## Appendix: Thermal-noise limit of the voltage resolution of a Kelvin probe

### Problem

A soft cantilever with a conducting tip is held in vacuum above a gallium arsenide heterostructure. Cantilever and sample are at 77 K. The buried electron gas of the heterostructure is grounded, and a voltage is applied to the tip. Its alternating part drives the cantilever at the mechanical resonance, and a lock-in amplifier reads the resulting oscillation. The cantilever and the tip–sample capacitance $C(z)$ are described by assumed model parameters, which hold at the working distance and with the voltages applied:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 77 K | given |
| Spring constant | $k$ | 0.05 N/m | assumed |
| Resonance frequency | $f_0=\omega_0/2\pi$ | 20 kHz | assumed |
| Quality factor | $Q$ | 10000 | assumed |
| Capacitance gradient | $\lvert C'\rvert=\lvert dC/dz\rvert$ | 1.0 × 10⁻¹⁰ F/m | assumed |
| Drive voltage, peak value | $V_{ac}$ | 0.1 V | given |
| Lock-in time constant, single-pole filter | $\tau_L$ | 0.3 s | given |

The direct voltage on the tip first nulls the signal and is then held fixed. The contact potential difference changes by $\delta V$.

(a) Find the spectral density of the thermal force and the noise bandwidth of the measurement.

(b) Find the $\delta V$ at which the settled lock-in output equals its rms noise.

(c) Find the lock-in time constant that lowers this $\delta V$ to 0.02 mV, with all else unchanged.

### Premises and conventions

The sample responds as a conductor, so that $C$ depends on the distance $z$ and not on the voltage. The cantilever is a linear oscillator with one mode and viscous damping, in thermal equilibrium at $T$. Its thermal motion is the sole noise source of the model. The lock-in filter removes all terms at $\omega_0$ and above from the demodulated signal.

Spectral densities are one-sided in the frequency $f$: the variance of a quantity $n$ is $\langle n^2\rangle=\int_0^\infty S_n\,df$. The bandwidth $B$ is the one-sided noise bandwidth at the lock-in output, counted from zero frequency upward. It corresponds to a band of total width $2B$ around the carrier $f_0$.

### Solution

**Step 1: the signal force.** Let $V_K$ be the direct tip voltage that nulls the signal, and let $u=V_{dc}-V_K$ be the departure from it. At fixed potentials the electrostatic force along $z$ is

$$F=\tfrac12 C'\,(u+V_{ac}\cos\omega_0t)^2 .$$

Expanding the square gives a static term, a term at $2\omega_0$ and the term at the resonance,

$$F_{\omega_0}(t)=C'\,u\,V_{ac}\cos\omega_0t .$$

After the change of contact potential $|u|=|\delta V|$. With $\delta V$ taken as a magnitude from here on, the peak signal force is

$$F_s=|C'|\,V_{ac}\,\delta V .$$

The units agree, since 1 F/m = 1 N/V².

**Step 2: the thermal force.** The displacement $x$ obeys

$$m\ddot x+\frac{m\omega_0}{Q}\dot x+kx=F,\qquad k=m\omega_0^2 .$$

For a time factor $e^{i\omega t}$ and $s=\omega/\omega_0$, the response is

$$\chi=\frac{x}{F}=\frac{1}{k\,(1-s^2+is/Q)} .$$

The viscous damping is accompanied by a white force noise of density $S_F$. Equipartition, $\tfrac12k\langle x^2\rangle=\tfrac12k_BT$, fixes its size:

$$\frac{k_BT}{k}=\int_0^\infty S_F|\chi|^2\,df=\frac{S_Ff_0}{k^2}\,I,\qquad I=\int_0^\infty\frac{ds}{(1-s^2)^2+s^2/Q^2} .$$

The substitution $s\to1/s$ turns $I$ into the same integral with the numerator $s^2$. Adding the two forms and dividing numerator and denominator by $s^2$ gives

$$2I=\int_0^\infty\frac{(1+1/s^2)\,ds}{(s-1/s)^2+1/Q^2}=\int_{-\infty}^{\infty}\frac{dy}{y^2+1/Q^2}=\pi Q,$$

where $y=s-1/s$. Hence $I=\pi Q/2$, and with $f_0=\omega_0/2\pi$

$$S_F=\frac{4k\,k_BT}{\omega_0Q} .$$

**Step 3: the cantilever as a filter.** At resonance $\chi=-iQ/k$. The signal force therefore produces the displacement

$$x_s(t)=\frac{Q}{k}\,C'\,u\,V_{ac}\sin\omega_0t .$$

For a force at $\omega_0+\Omega$, let $Q$ be large while $Q\Omega/\omega_0$ stays fixed. Then $1-s^2\to-2\Omega/\omega_0$ and $s/Q\to1/Q$ to leading order, so that

$$\chi\to\frac{-iQ/k}{1+i\Omega\tau_c},\qquad \tau_c=\frac{2Q}{\omega_0} .$$

In this limit the cantilever acts on the envelope of the oscillation as a single-pole low-pass filter with time constant $\tau_c$.

**Step 4: demodulation.** The lock-in multiplies $x$ by $2\sin\omega_0t$ and filters the product. Since $2\sin^2\omega_0t=1-\cos2\omega_0t$, the settled output is $(Q/k)\,C'uV_{ac}$. Multiplication by $k/Q$ refers the output to force, and its magnitude is then $F_s$.

A noise component of amplitude $a$ at $f_0+f$ becomes

$$2a\sin(2\pi f_0t)\cos[2\pi(f_0+f)t+\varphi]=a\sin[2\pi(2f_0+f)t+\varphi]-a\sin(2\pi ft+\varphi) .$$

The filter removes the first term. The second has the frequency $f$ and the full amplitude $a$. A component at $f_0-f$ also arrives at $f$ with its full amplitude. In stationary noise the two components are uncorrelated, so their powers add, and the density before filtering is $2S_F$. Both time constants act on it, and the variance of the force-referred output is

$$\langle F_n^2\rangle=2S_FB,\qquad B=\int_0^\infty\frac{df}{[1+(2\pi f\tau_c)^2][1+(2\pi f\tau_L)^2]} .$$

With $w=2\pi f$, and for $\tau_c\neq\tau_L$, partial fractions give

$$B=\frac{1}{2\pi}\int_0^\infty\frac{dw}{\tau_c^2-\tau_L^2}\left[\frac{\tau_c^2}{1+w^2\tau_c^2}-\frac{\tau_L^2}{1+w^2\tau_L^2}\right]=\frac{1}{4(\tau_c+\tau_L)} .$$

By continuity the result also holds for $\tau_c=\tau_L$.

**Step 5: unit signal-to-noise ratio.** Setting $F_s=\sqrt{2S_FB}$ and inserting $S_F$ gives

$$\boxed{\;\delta V_{\min}=\frac{1}{|C'|\,V_{ac}}\sqrt{\frac{8k\,k_BT\,B}{\omega_0Q}}\;}$$

Here $V_{ac}$ is a peak value, and $B$ includes the filtering by the cantilever itself.

### Numerical results

**(a) Force noise and bandwidth.** The angular resonance frequency is $\omega_0=2\pi f_0$ = 1.26 × 10⁵ s⁻¹, and the thermal energy is $k_BT$ = 1.06 × 10⁻²¹ J. The density of the thermal force is

$S_F$ = 4 × (0.05 N/m) × (1.06 × 10⁻²¹ J) / [(1.26 × 10⁵ s⁻¹) × 10000] = 1.69 × 10⁻³¹ N²/Hz,

because 1 (N/m) · J · s = 1 N² s = 1 N²/Hz.

The time constant of the cantilever is

$\tau_c$ = 2 × 10000 / (1.26 × 10⁵ s⁻¹) = 0.159 s,

and the noise bandwidth follows as

$B$ = 1 / [4 × (0.159 s + 0.3 s)] = 0.544 Hz.

**(b) Voltage resolution.** The rms noise of the output, referred to force, is

$\sqrt{2S_FB}$ = [2 × (1.69 × 10⁻³¹ N²/Hz) × (0.544 Hz)]$^{1/2}$ = 4.29 × 10⁻¹⁶ N.

A contact potential change produces the peak force per volt

$|C'|V_{ac}$ = (1.0 × 10⁻¹⁰ N/V²) × (0.1 V) = 1.00 × 10⁻¹¹ N/V.

The quotient is the change that gives unit signal-to-noise ratio:

**$\delta V_{\min}$ = (4.29 × 10⁻¹⁶ N) / (1.00 × 10⁻¹¹ N/V) = 0.0429 mV.**

This value belongs to the model, since it rests on the assumed $k$, $f_0$, $Q$ and $C'$.

**(c) Time constant for the finer resolution.** Solving the boxed formula for the bandwidth gives

$$B_2=\frac{\omega_0Q\,(|C'|V_{ac}\,\delta V_2)^2}{8k\,k_BT} .$$

For $\delta V_2$ = 0.02 mV the force to be resolved is

$|C'|V_{ac}\,\delta V_2$ = (1.00 × 10⁻¹¹ N/V) × (2.00 × 10⁻⁵ V) = 2.00 × 10⁻¹⁶ N,

and the bandwidth is

$B_2$ = (1.26 × 10⁵ s⁻¹) × 10000 × (2.00 × 10⁻¹⁶ N)² / [8 × (0.05 N/m) × (1.06 × 10⁻²¹ J)] = 0.118 Hz.

The cantilever supplies part of the required total time constant. The lock-in supplies the rest:

**$\tau_{L,2}=1/(4B_2)-\tau_c$ = 2.11 s − 0.159 s = 1.96 s.**

### Check by equipartition

Let $\tau_L$ be much shorter than $\tau_c$, but still long enough to remove the terms at $\omega_0$ and above. Then $B\to1/(4\tau_c)=\omega_0/(8Q)$, and the boxed formula becomes

$$\delta V_0=\frac{\sqrt{k\,k_BT}}{Q\,|C'|\,V_{ac}} .$$

The same expression follows without a noise spectrum. Write the thermal motion as $x=X\cos\omega_0t+Y\sin\omega_0t$ with slowly varying, uncorrelated $X$ and $Y$ of equal variance. Then $\langle x^2\rangle=\tfrac12(\langle X^2\rangle+\langle Y^2\rangle)=\langle Y^2\rangle$, and equipartition makes the rms value of $Y$ equal to $\sqrt{k_BT/k}$. The signal amplitude is $QF_s/k$. Equating the two gives $F_s=\sqrt{k\,k_BT}/Q$, which is the limit just found.

For the data of the problem the rms thermal displacement is $\sqrt{k_BT/k}$ = 0.146 nm, and $\delta V_0$ = 0.0729 mV. The lock-in filter multiplies this voltage by

$$\sqrt{\frac{\tau_c}{\tau_c+\tau_L}}$$

which equals 0.589 and returns the 0.0429 mV of part (b).

The voltage resolution $\delta V_{\min}$ is plotted against the lock-in time constant $\tau_L$, with all other parameters held at the values in the table of the problem. For $\tau_L$ well below $\tau_c$ = 0.159 s the curve stays close to $\delta V_0$, because the cantilever itself sets the bandwidth. Beyond $\tau_c$ the lock-in filter takes over, and the curve falls to the goal of 0.02 mV at $\tau_L$ = 1.96 s.

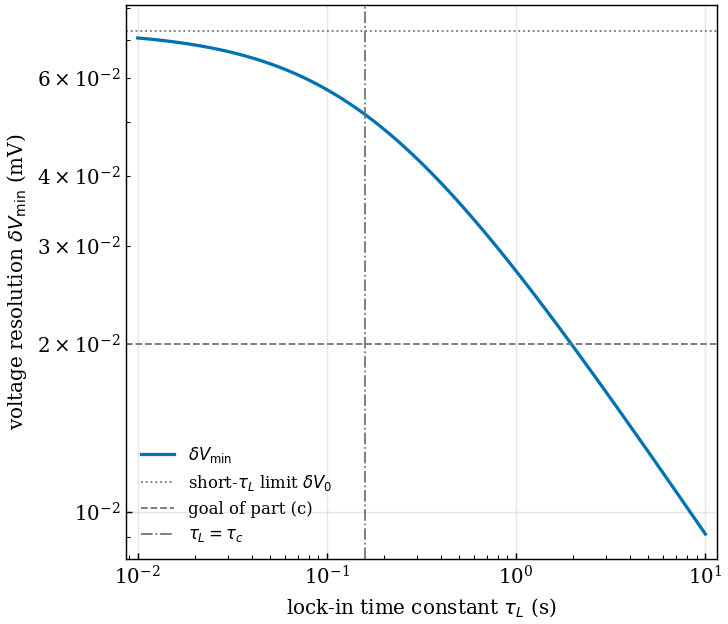

